# Frustrated total reflection through a deep-trench wall

## The problem and my conventions

I want the fraction of light that crosses a thin oxide wall between two silicon pixels when the angle of incidence lies beyond the critical angle. The wall fills $0<x<d$, with $x$ along the wall normal. The same silicon fills both $x<0$ and $x>d$. Light arrives from $x<0$ as a plane wave in the $xz$ plane, at an angle $\theta$ measured inside silicon from the wall normal. It is s-polarised, so its electric field points along $y$.

I take both media as non-magnetic, with real refractive indices $n_1$ (silicon) and $n_2<n_1$ (oxide). The wall faces are flat, parallel and unbounded. Fields carry the time factor $e^{-i\omega t}$, so $e^{iqx}$ with $q>0$ travels towards positive $x$. The vacuum wavenumber is $k_0=2\pi/\lambda$, where $\lambda$ is the vacuum wavelength.

Translation symmetry along $z$ fixes a common factor $e^{ik_zz}$ with $k_z=n_1k_0\sin\theta$. Writing $E_y=E(x)e^{ik_zz}$, Maxwell's equations give

$$E''+\kappa(x)E=0,\qquad \kappa(x)=n(x)^2k_0^2-k_z^2 .$$

In silicon $\kappa=q^2$, and in oxide $\kappa=-g^2$, with

$$q=n_1k_0\cos\theta,\qquad g=k_0\sqrt{n_1^2\sin^2\theta-n_2^2}.$$

The condition $n_1\sin\theta>n_2$, with $\theta<\pi/2$, makes both $q$ and $g$ real and positive. Here $g$ is the decay constant of the field amplitude. A single decaying exponential therefore loses intensity as $e^{-2gx}$.

The tangential magnetic field is $H_z=E'e^{ik_zz}/(i\omega\mu_0)$. The time-averaged energy flux along $x$ is then

$$S_x=\tfrac12\,\mathrm{Re}(E_yH_z^*)=\frac{1}{2\omega\mu_0}\,\mathrm{Im}(E^*E').$$

A wave $a\,e^{iqx}$ carries the flux $q|a|^2/(2\omega\mu_0)$. I define $T$ as the transmitted flux divided by the incident flux, both along $x$. The result to derive is

$$\boxed{T=\left[1+\frac{(q^2+g^2)^2}{4q^2g^2}\sinh^2(gd)\right]^{-1}}$$

## Route 1: matching the fields at the two faces

Here I solve the wave equation in each region and join the solutions. Tangential $E_y$ and $H_z$ are continuous at each face, so $E$ and $E'$ are continuous too.

**Outside the wall.** For unit incident amplitude,

$$E=e^{iqx}+r\,e^{-iqx}\quad(x<0),\qquad E=t\,e^{iq(x-d)}\quad(x>d).$$

There is no incoming wave from the far side. I have put the phase reference of $t$ at the exit face, which leaves $|t|$ unchanged.

**Inside the wall.** I start at the exit face, because both the field and its slope are known there in terms of $t$:

$$E(d)=t,\qquad E'(d)=iqt.$$

The solution of $E''=g^2E$ with these two values is

$$E(x)=t\left[\cosh g(d-x)-\frac{iq}{g}\sinh g(d-x)\right].$$

Its slope is

$$E'(x)=t\left[-g\sinh g(d-x)+iq\cosh g(d-x)\right],$$

which gives $iqt$ at $x=d$, as required.

**At the entry face.** Let $C=\cosh(gd)$ and $S=\sinh(gd)$. Continuity of $E$ at $x=0$ gives

$$1+r=t\left(C-\frac{iq}{g}S\right).$$

Continuity of $E'$ gives $iq(1-r)=t(iqC-gS)$. Dividing by $iq$,

$$1-r=t\left(C+\frac{ig}{q}S\right).$$

Adding the two equations eliminates $r$:

$$2=t\left[2C+i\left(\frac gq-\frac qg\right)S\right],$$

and therefore

$$t=\frac{1}{C-i\,\dfrac{q^2-g^2}{2qg}\,S}.$$

**From amplitude to flux.** The incident and transmitted waves travel in the same silicon with the same $q$, so $T=|t|^2$. Since $C$, $S$, $q$ and $g$ are real,

$$\frac1T=C^2+\frac{(q^2-g^2)^2}{4q^2g^2}S^2 .$$

I now use $C^2=1+S^2$ and collect the terms in $S^2$:

$$\frac1T=1+\left[1+\frac{(q^2-g^2)^2}{4q^2g^2}\right]S^2 .$$

Because $4q^2g^2+(q^2-g^2)^2=(q^2+g^2)^2$, the bracket equals $(q^2+g^2)^2/(4q^2g^2)$. This is the boxed result.

## Route 2: growing the wall from thin sheets

Here I never write down the field inside the finished wall. I ask how the reflection amplitude changes when a wall of thickness $s$ receives one more thin sheet of oxide on its illuminated side. That gives a differential equation in $s$. Conservation of energy then turns reflection into transmission.

**One thin sheet in silicon.** Let the sheet fill $-\delta<x<0$, with silicon everywhere else. The wave equation can be written as

$$E''+q^2E=U(x)E,$$

where $U=q^2+g^2$ in the sheet and $U=0$ outside. The outgoing Green function satisfying $G''+q^2G=\delta_D(x-x')$, with $\delta_D$ the Dirac delta, is

$$G(x,x')=\frac{e^{iq|x-x'|}}{2iq}.$$

For an incident wave $e^{iqx}$ this gives the integral equation

$$E(x)=e^{iqx}+(q^2+g^2)\int_{-\delta}^{0}G(x,x')E(x')\,dx'.$$

The kernel is bounded, so the field in the sheet differs from the incident field by a term of order $\delta$. The incident field there is itself $1+O(\delta)$. To first order in $\delta$, the sheet thus sends out waves of equal amplitude to both sides:

$$\rho=-i\beta\delta,\qquad \tau=1-i\beta\delta,\qquad \beta=\frac{q^2+g^2}{2q}.$$

Here $\rho$ and $\tau$ are the reflection and transmission amplitudes referred to $x=0$. Light arriving from the right gives the same amplitudes to this order.

**Joining the sheet to the wall.** Let the existing wall begin at $x=0$ and have reflection amplitude $r(s)$, referred to its own front face. I imagine a silicon gap between sheet and wall and let its width go to zero. The phase gathered in the gap then vanishes, and by the same integral equation so does the effect of the gap on the field.

Let $a$ be the amplitude travelling towards the wall in the gap. The wall returns $ra$, and the sheet sends part of that back:

$$a=\tau+\rho ra,\qquad a=\frac{\tau}{1-\rho r}.$$

The total reflected amplitude, referred to $x=0$, is

$$\rho+\tau ra=\rho+\frac{\tau^2r}{1-\rho r}=r-i\beta\delta(1+r)^2+O(\delta^2).$$

The new front face lies at $x=-\delta$. Moving the phase reference there multiplies the reflected-to-incident ratio by $e^{2iq\delta}=1+2iq\delta+O(\delta^2)$. Hence

$$r(s+\delta)=r+\delta\left[2iqr-i\beta(1+r)^2\right]+O(\delta^2).$$

Dividing by $\delta$ and taking $\delta\to0$,

$$\frac{dr}{ds}=2iqr-i\beta(1+r)^2,\qquad r(0)=0.$$

The initial value says that a wall of zero thickness leaves continuous silicon.

**Solving the equation.** The right-hand side vanishes when $\beta(1+r)^2=2qr$. Using $q^2-2q\beta=-g^2$, the two roots are

$$r_\pm=\frac{q-\beta\pm ig}{\beta}=\frac{(q\pm ig)^2}{q^2+g^2}=e^{\pm i\varphi},\qquad \varphi=2\arctan\frac gq .$$

Both have modulus one, and $r_+r_-=1$. The equation becomes

$$\frac{dr}{ds}=-i\beta(r-r_+)(r-r_-).$$

The solution starting at zero cannot reach either root. By uniqueness, it would then have been constant at that root from the start. I can therefore form the logarithmic derivative

$$\frac{d}{ds}\ln\frac{r-r_+}{r-r_-}=-i\beta(r_+-r_-)=-i\beta\,\frac{2ig}{\beta}=2g.$$

Integrating from $s=0$ to $s=d$,

$$\frac{r-r_+}{r-r_-}=\frac{r_+}{r_-}\,e^{2gd}.$$

Solving for $r$ with $r_+r_-=1$ gives

$$r=\frac{e^{2gd}-1}{r_+e^{2gd}-r_-}=\frac{\sinh(gd)}{\sinh(gd+i\varphi)}.$$

As $d\to\infty$ this tends to $e^{-i\varphi}=(q-ig)/(q+ig)$. Its modulus is one, so an infinitely thick wall reflects totally.

**Reflected flux.** For real $u$ and $\varphi$, $|\sinh(u+i\varphi)|^2=\sinh^2u+\sin^2\varphi$. Therefore

$$|r|^2=\frac{\sinh^2(gd)}{\sinh^2(gd)+\sin^2\varphi},\qquad \sin\varphi=\frac{2qg}{q^2+g^2}.$$

**Transmitted flux.** Since $\kappa$ is real,

$$\frac{d}{dx}\mathrm{Im}(E^*E')=\mathrm{Im}\left(|E'|^2-\kappa|E|^2\right)=0.$$

The flux is the same on both sides of the wall. On the left it is proportional to $q(1-|r|^2)$, and on the right to $qT$. Hence

$$T=1-|r|^2=\frac{\sin^2\varphi}{\sinh^2(gd)+\sin^2\varphi}=\frac{1}{1+\sinh^2(gd)/\sin^2\varphi}.$$

Inserting $\sin\varphi$ gives the boxed result again.

## Numbers for the trench

I take $\lambda=$ 650 nm, $d=$ 200 nm and $\theta=$ 30°. For the model I assume $n_1=$ 3.8 and $n_2=$ 1.45. The numbers below belong to this model.

The critical angle $\arcsin(n_2/n_1)$ is 22.4°, so the chosen incidence lies beyond it. The two wavenumbers are

- $q=$ 31.8 µm⁻¹,
- $g=$ 11.9 µm⁻¹.

The wall has $gd=$ 2.37, and the factor in front of $\sinh^2(gd)$ is 2.33. The transmitted fraction is $T=$ 0.0149.

Route 2 also supplies the angle $\varphi=$ 40.9° and the reflected fraction $|r|^2=$ 0.9851.

Keeping the same light and indices, I vary the thickness:

| $d$ (nm) | $gd$ | $T$ |
|---:|---:|---:|
| 100 | 1.19 | 0.163 |
| 200 | 2.37 | 0.0149 |
| 300 | 3.56 | 0.00139 |

The fall with thickness follows from the formula, because $\sinh(gd)$ increases with $d$ at fixed $g>0$.

For a required transmission $T_0$ between zero and one, I invert the result:

$$d_0=\frac1g\,\operatorname{arsinh}\left[\sin\varphi\sqrt{\frac{1-T_0}{T_0}}\right].$$

Setting $T_0=$ 0.01 gives $d_0=$ 217 nm. The 200 nm wall is thinner than this, so it misses that target in the model.

## Two limits of the formula

**Thick wall.** Writing the hyperbolic sine in exponentials gives

$$T=\frac{4\sin^2\varphi\,e^{-2gd}}{1-2\cos(2\varphi)e^{-2gd}+e^{-4gd}}.$$

As $gd\to\infty$ at fixed $\varphi$, the denominator tends to one and $T$ approaches $4\sin^2\varphi\,e^{-2gd}$. For the 200 nm wall this leading term is 0.0149, against 0.0149 from the full formula. The prefactor comes from the two faces, and the exponential from the decay between them.

The full transmission bends away from the straight line of the leading term only for thin walls: at $d=0$ it reaches one, while the leading term gives 1.72. Both are plotted against the wall thickness on a logarithmic scale for $T$, with $\lambda=$ 650 nm, $\theta=$ 30°, $n_1=$ 3.8 and $n_2=$ 1.45 held fixed.

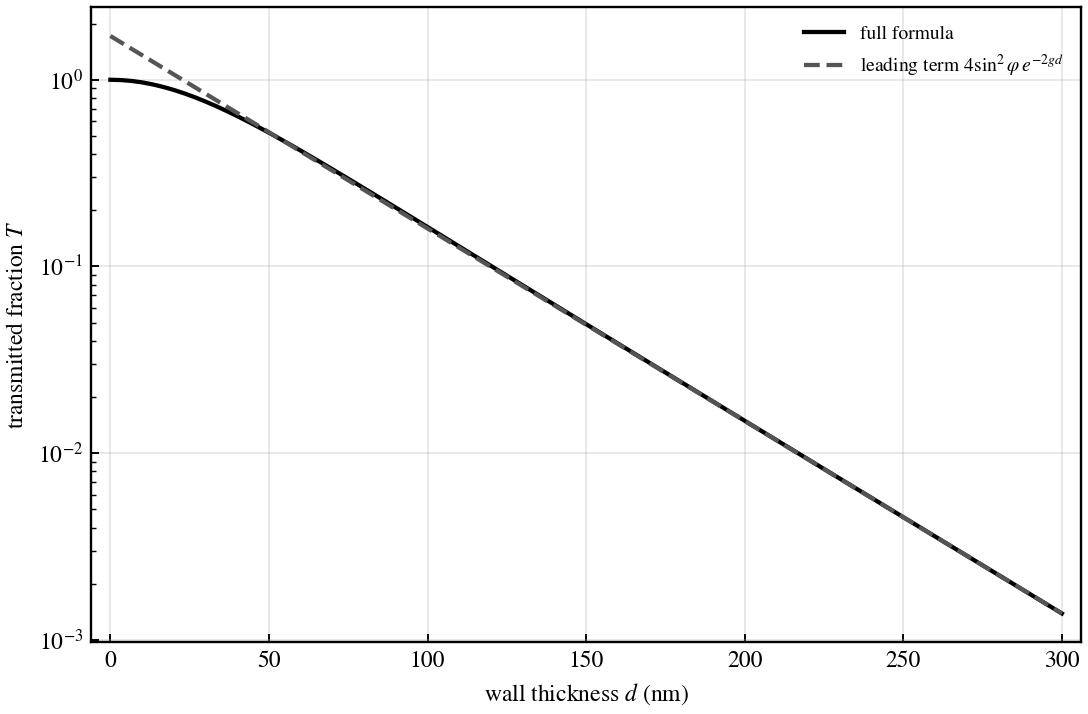

**Critical angle.** When $\theta$ falls to the critical angle, $g\to0$ and $\sinh(gd)/g\to d$. The result tends to

$$T\to\frac{1}{1+q^2d^2/4},$$

with $q$ taken at the critical angle. The transmission therefore stays below one there for every $d>0$, even though the decay constant has vanished.

## What each route assumes

Both routes start from the scalar wave equation. They therefore share the plane s-polarised wave, the non-magnetic media and the flat, parallel, unbounded faces. Both also use real $q$ and $g$, and identical silicon on the two sides.

**Route 1** assumes:

- continuity of $E$ and $E'$ at each face;
- a uniform wall, so that the hyperbolic functions solve the equation throughout it;
- no wave arriving from the far side;
- the same real $q$ before and after the wall, so that $T=|t|^2$.

It does not use conservation of energy. If the oxide index is complex, the matching still gives the formula for $t$ with complex $g$. The final squaring step does not carry over, because it took $C$, $S$ and $g$ as real. I would then evaluate $|t|^2$ directly.

**Route 2** assumes:

- the outgoing Green function of silicon and the first-order response of a thin sheet;
- a reflection amplitude that can be built up by adding sheets at the front;
- silicon behind the wall, which sets $r(0)=0$;
- a uniform wall, so that $\beta$ is constant when I integrate;
- real $\kappa$, so that the flux is conserved and $T=1-|r|^2$.

It does not impose separate matching conditions at the faces. The integral equation contains them, since an integral of a bounded source against $G$ has a continuous value and a continuous slope.

The uniform-wall assumption enters the two routes at different points. In Route 2 the differential equation uses the properties of the newly added sheet alone. For a layered wall with faces parallel to $x=0$, I can therefore let $\beta$ depend on $s$ and keep the same equation. The closed formula for $r$ needs constant $\beta$.

Absorption also separates the routes. For complex $\kappa$ the flux obeys

$$\frac{d}{dx}\mathrm{Im}(E^*E')=-\mathrm{Im}(\kappa)\,|E|^2,$$

so an absorbing wall breaks the last step of Route 2: $1-|r|^2$ then counts the absorbed flux together with the transmitted flux.